# Nonlinear wafer curvature and the spherical-to-cylindrical bifurcation

## Statement

A thin film on a free, elastically isotropic disc of radius $R$ and thickness $h_s$ exerts a uniform, equibiaxial mismatch force. Let the disc take a shape with uniform principal curvatures $\kappa_1,\kappa_2$, and define

$$K_i=\frac{R^2\kappa_i}{4h_s},\qquad S=\frac{R^2\kappa_{\rm St}}{4h_s},\qquad \kappa_{\rm St}=\frac{6B_f\varepsilon_m h_f}{B_s h_s^2}.$$

Here $\kappa_{\rm St}$ is the Stoney curvature, $h_f$ the film thickness, $\varepsilon_m$ the mismatch strain, and $B_f$, $B_s=E/(1-\nu)$ are the biaxial moduli of film and substrate. $E$ and $\nu$ belong to the substrate, with $|\nu|<1$.

1. The spherical shape, $K_1=K_2=K$, obeys
$$S=K\left[1+(1-\nu)K^2\right],\qquad\text{or}\qquad \kappa_{\rm St}=\kappa\left[1+(1-\nu)K^2\right].$$
2. It bifurcates to unequal curvatures at
$$K_c=\frac{1}{\sqrt{1+\nu}},\qquad S_c=\frac{2}{(1+\nu)^{3/2}}.$$
3. For $S>S_c$ the energy minimum has
$$K_1+K_2=(1+\nu)S,\qquad K_1K_2=\frac{1}{1+\nu}.$$

As $S\to\infty$, the last pair gives $K_1/S\to1+\nu$ and $K_2\to0$: the shape tends to a cylinder.

## Conventions and premises

The $z$ axis points up, the substrate midplane has deflection $w=\tfrac12(\kappa_1x^2+\kappa_2y^2)$, and the film lies on the lower face. $\varepsilon_m>0$ is the magnitude of the film's compressive strain when the substrate is flat and unstrained. A compressed film then lies on the convex side and gives positive curvature. For the opposite sign of $\varepsilon_m$, all curvatures change sign.

Slopes are small, with the von Kármán midplane strains

$$e_{xx}=u_x+\tfrac12w_x^2,\qquad e_{yy}=v_y+\tfrac12w_y^2,\qquad \gamma_{xy}=u_y+v_x+w_xw_y,$$

where subscripts on $u,v,w$ denote derivatives. The strain at height $z$ above the midplane is $e_{xx}-z\kappa_1$, and likewise for $y$. The film is thin, and its stiffness is neglected against that of the substrate, so it carries the fixed compressive force $F=B_f\varepsilon_mh_f$ per unit length at $z=-h_s/2$.

With $D=Eh_s^3/[12(1-\nu^2)]$, the film moment is $M_0=Fh_s/2=D(1+\nu)\kappa_{\rm St}$. Write $G=\kappa_1\kappa_2$ for the Gaussian curvature.

## Worked case: diamond on a thin silicon disc

Take a (111) silicon disc with $R=$ 25 mm and $h_s=$ 0.1 mm. The CVD layer is modelled as (111)-oriented diamond grains with bulk elastic constants and an assumed mismatch strain $\varepsilon_m=$ 0.001.

The compiled values of $C_{11},C_{12},C_{44}$ are 165.64, 63.94, 79.51 GPa for Si (Oses 2018, temperature not stated) and 1079, 124, 578 GPa for diamond (Ioffe Institute, 300 K). The cubic compliances are

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}}.$$

Put $s_a=s_{11}-s_{12}-s_{44}/2$. For perpendicular unit vectors $\mathbf n,\mathbf m$ in the (111) plane, $\sum_{i<j}n_i^2n_j^2=1/4$ and $\sum_i n_i^2m_i^2=1/6$, whatever their in-plane rotation. Hence

$$\frac1E=s_{11}-\frac{s_a}{2},\qquad -\frac{\nu}{E}=s_{12}+\frac{s_a}{6},\qquad \frac1B=s_{11}+s_{12}-\frac{s_a}{3},$$

and the disc is isotropic in its plane. For silicon this gives $E=$ 169 GPa, $\nu=$ 0.262 and $B_s=$ 229 GPa; for the film, $B_f=$ 1260 GPa.

The bifurcation lies at $K_c=$ 0.890, $S_c=$ 1.41, which the model disc reaches at a film thickness of 272 nm.

| $h_f$ (nm) | $S$ | $K_1$ | $K_2$ | $\kappa_1$ (1/m) | $\kappa_2$ (1/m) | Shape |
|---|---|---|---|---|---|---|
| 100 | 0.518 | 0.450 | 0.450 | 0.288 | 0.288 | spherical |
| 200 | 1.04 | 0.738 | 0.738 | 0.473 | 0.473 | spherical |
| 400 | 2.07 | 2.26 | 0.350 | 1.45 | 0.224 | unequal |

In the last row the largest edge slope is $\kappa_1R=$ 0.0362, and the stiffness ratio $B_fh_f/(B_sh_s)$ is 0.0221. These curvatures are results of the model, since they rest on the assumed strain.

## First derivation: energy minimisation with trial displacements

**Removing the uniform strain.** The film contributes the energy per area

$$-F(e_{xx}+e_{yy})-M_0(\kappa_1+\kappa_2).$$

Measure the midplane strains from the uniform extension $F/(B_sh_s)$. The term linear in $e_{xx}+e_{yy}$ then cancels against the cross term of the substrate's stretching energy, leaving a constant. The extension itself is absorbed in $u$ and $v$. What remains is the stretching energy per area

$$\frac{Eh_s}{2(1-\nu^2)}\left[e_{xx}^2+e_{yy}^2+2\nu e_{xx}e_{yy}+\frac{1-\nu}{2}\gamma_{xy}^2\right].$$

**Trial field.** Choose

$$u=-\frac{\kappa_1^2x^3}{6}+G\left(pR^2x+\frac q3x^3+s\,xy^2\right),$$
$$v=-\frac{\kappa_2^2y^3}{6}+G\left(pR^2y+\frac q3y^3+s\,x^2y\right).$$

The squares of the slopes cancel, and

$$e_{xx}=G(pR^2+qx^2+sy^2),\quad e_{yy}=G(pR^2+qy^2+sx^2),\quad \gamma_{xy}=G(1+4s)xy.$$

Over the disc, $\langle x^2\rangle=R^2/4$, $\langle x^4\rangle=R^4/8$ and $\langle x^2y^2\rangle=R^4/24$. The average of the square bracket is therefore $G^2R^4Q$, with

$$Q=(1+\nu)\left[2p^2+p(q+s)\right]+\frac{3+\nu}{12}(q^2+s^2)+\frac{1+3\nu}{6}qs+\frac{1-\nu}{48}(1+4s)^2.$$

**Minimising the stretching energy.** The condition $\partial Q/\partial p=0$ gives $p=-(q+s)/4$. Substitution yields

$$Q=\frac{(3-\nu)(q^2+s^2)-2(1-3\nu)qs}{24}+\frac{1-\nu}{48}(1+4s)^2.$$

Next, $\partial Q/\partial q=0$ gives $q=(1-3\nu)s/(3-\nu)$, so that

$$Q=\frac{(1-\nu^2)s^2}{3(3-\nu)}+\frac{1-\nu}{48}(1+4s)^2.$$

Setting the derivative with respect to $s$ to zero gives

$$s=-\frac{3-\nu}{16},\qquad q=-\frac{1-3\nu}{16},\qquad p=\frac{1-\nu}{16}.$$

Each step is a minimum, because the quadratic coefficients are positive for $|\nu|<1$. The value is $Q_{\min}=(1-\nu^2)/192$, and the mean stretching energy per area is $Eh_sG^2R^4/384$.

**Total energy.** Adding bending and film terms gives

$$\mathcal U=\frac D2(\kappa_1^2+\kappa_2^2+2\nu\kappa_1\kappa_2)-D(1+\nu)\kappa_{\rm St}(\kappa_1+\kappa_2)+\frac{Eh_sR^4}{384}\kappa_1^2\kappa_2^2.$$

Divide by $16Dh_s^2/R^4$, and set $m=(K_1+K_2)/2$, $d=(K_1-K_2)/2$:

$$f=(1+\nu)m^2+(1-\nu)d^2-2(1+\nu)Sm+\frac{1-\nu^2}{2}(m^2-d^2)^2.$$

**Spherical branch and its loss of stability.** At $d=0$, $\partial f/\partial m=0$ reads $S=m+(1-\nu)m^3$, which is the first result with $m=K$. There

$$\frac{\partial^2f}{\partial d^2}=2(1-\nu)\left[1-(1+\nu)K^2\right].$$

This changes sign at $K_c=1/\sqrt{1+\nu}$. Insertion in the first result gives

$$S_c=K_c\left[1+\frac{1-\nu}{1+\nu}\right]=\frac{2}{(1+\nu)^{3/2}}.$$

**Global minimum.** For fixed $m$, $f$ is a convex quadratic in $d^2\ge0$. Its minimum is at $d=0$ if $m^2\le K_c^2$, and at $m^2-d^2=1/(1+\nu)$ otherwise. Let $g(m)$ be the minimised energy. For $m\ge0$,

$$\tfrac12g'(m)=\begin{cases}(1+\nu)\left[m+(1-\nu)m^3-S\right],& m\le K_c,\\ 2m-(1+\nu)S,& m>K_c.\end{cases}$$

The two forms agree at $K_c$, and both increase with $m$. Since $g'(m)+2(1+\nu)S$ is odd in $m$, $g'$ increases for negative $m$ as well. So $g$ has one minimum. For $0\le S\le S_c$ it is the sphere. For $S>S_c$ it is $m=(1+\nu)S/2$ with $K_1K_2=m^2-d^2=1/(1+\nu)$, the third result.

$S$ is varied at fixed $\nu=$ 0.262, the value of the silicon disc in the worked case, and the curves show $K_1$ and $K_2$ at the energy minimum together with the spherical solution. The two curvatures coincide up to $S_c=$ 1.41 and then separate, $K_1$ rising and $K_2$ falling. The spherical solution continues between them, but is no longer the minimum.

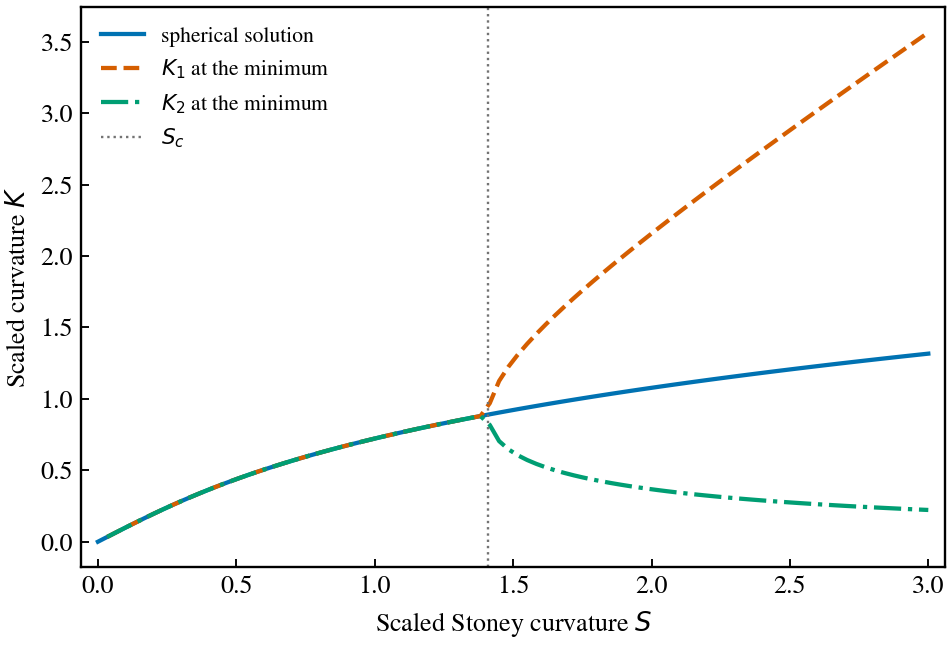

## Second derivation: compatibility and balance of moments

**In-plane forces.** Let $N_{xx},N_{yy},N_{xy}$ be the total forces per length in substrate and film. In-plane equilibrium is satisfied by a stress function $\phi$ with

$$N_{xx}=\phi_{yy},\qquad N_{yy}=\phi_{xx},\qquad N_{xy}=-\phi_{xy}.$$

Eliminating $u$ and $v$ from the strains gives

$$\partial_y^2e_{xx}+\partial_x^2e_{yy}-\partial_x\partial_y\gamma_{xy}=w_{xy}^2-w_{xx}w_{yy}=-G.$$

The film force adds a uniform strain, which drops out of this relation. Hooke's law turns it into $\nabla^4\phi=-Eh_sG$. A free edge requires $\phi=\partial\phi/\partial r=0$ at $r=R$, up to a linear function that carries no stress. The solution is

$$\phi=-\frac{Eh_sG}{64}(R^2-r^2)^2,\qquad \langle\phi\rangle=-\frac{Eh_sGR^4}{192}.$$

**Balance across a chord.** Cut the disc along $x=x_0$. The part beyond the cut is loaded through the cut alone. Define the bending moment per length as $M_{xx}=-\int\sigma_{xx}z\,dz$, film included:

$$M_{xx}=D(\kappa_1+\nu\kappa_2)-M_0.$$

Transverse forces on the cut have no lever arm about the line $x=x_0$, $z=0$. Balance of moments about this line requires

$$\int(wN_{xx}-M_{xx})\,dy=0.$$

On the chord, the part $\kappa_1x_0^2/2$ of $w$ drops out, because $\int\phi_{yy}\,dy=0$. Two integrations by parts, with $\phi=\phi_y=0$ at the chord's ends, give

$$\int\frac{\kappa_2y^2}{2}\phi_{yy}\,dy=\kappa_2\int\phi\,dy.$$

Integrate the balance over all $x_0$ and divide by the disc's area. Since $M_{xx}$ is uniform, $M_{xx}=\kappa_2\langle\phi\rangle$, or

$$D(\kappa_1+\nu\kappa_2)+\frac{Eh_sR^4}{192}\kappa_1\kappa_2^2=D(1+\nu)\kappa_{\rm St}.$$

Chords along $x$ give the same equation with the indices exchanged. Multiplication by $R^2/(4h_sD)$ produces

$$K_1+\nu K_2+(1-\nu^2)K_1K_2^2=(1+\nu)S,$$
$$K_2+\nu K_1+(1-\nu^2)K_1^2K_2=(1+\nu)S.$$

**Both branches.** The difference of the two equations factorises:

$$(1-\nu)(K_1-K_2)\left[1-(1+\nu)K_1K_2\right]=0.$$

If $K_1=K_2=K$, either equation becomes $S=K[1+(1-\nu)K^2]$. If $K_1K_2=1/(1+\nu)$, the first equation becomes

$$K_1+\nu K_2+(1-\nu)K_2=K_1+K_2=(1+\nu)S.$$

These curvatures are the roots of $t^2-(1+\nu)St+1/(1+\nu)=0$. For $S>0$ they are real when $(1+\nu)^2S^2\ge4/(1+\nu)$, that is, when $S\ge S_c$. At equality they coincide at $K_c=1/\sqrt{1+\nu}$, where the branches meet.

## What each route assumes

Both routes use uniform curvature, small slopes, a linear isotropic substrate, a free circular edge and a film of fixed force and neglected stiffness.

The **energy route** also assumes cubic trial displacements. It needs neither a stress function nor a separate edge condition. By comparing energies it establishes which branch is the minimum among uniform-curvature shapes.

The **moment route** assumes no trial displacements and no energy: it solves the in-plane problem for the prescribed deflection. It imposes bending equilibrium as an average over parallel chords, in place of balance at every point. It finds the equilibrium branches and their meeting point, but does not decide their stability.

The two in-plane solutions agree: apart from the uniform film-induced extension, the minimising trial strains equal those obtained from $\phi$ by Hooke's law.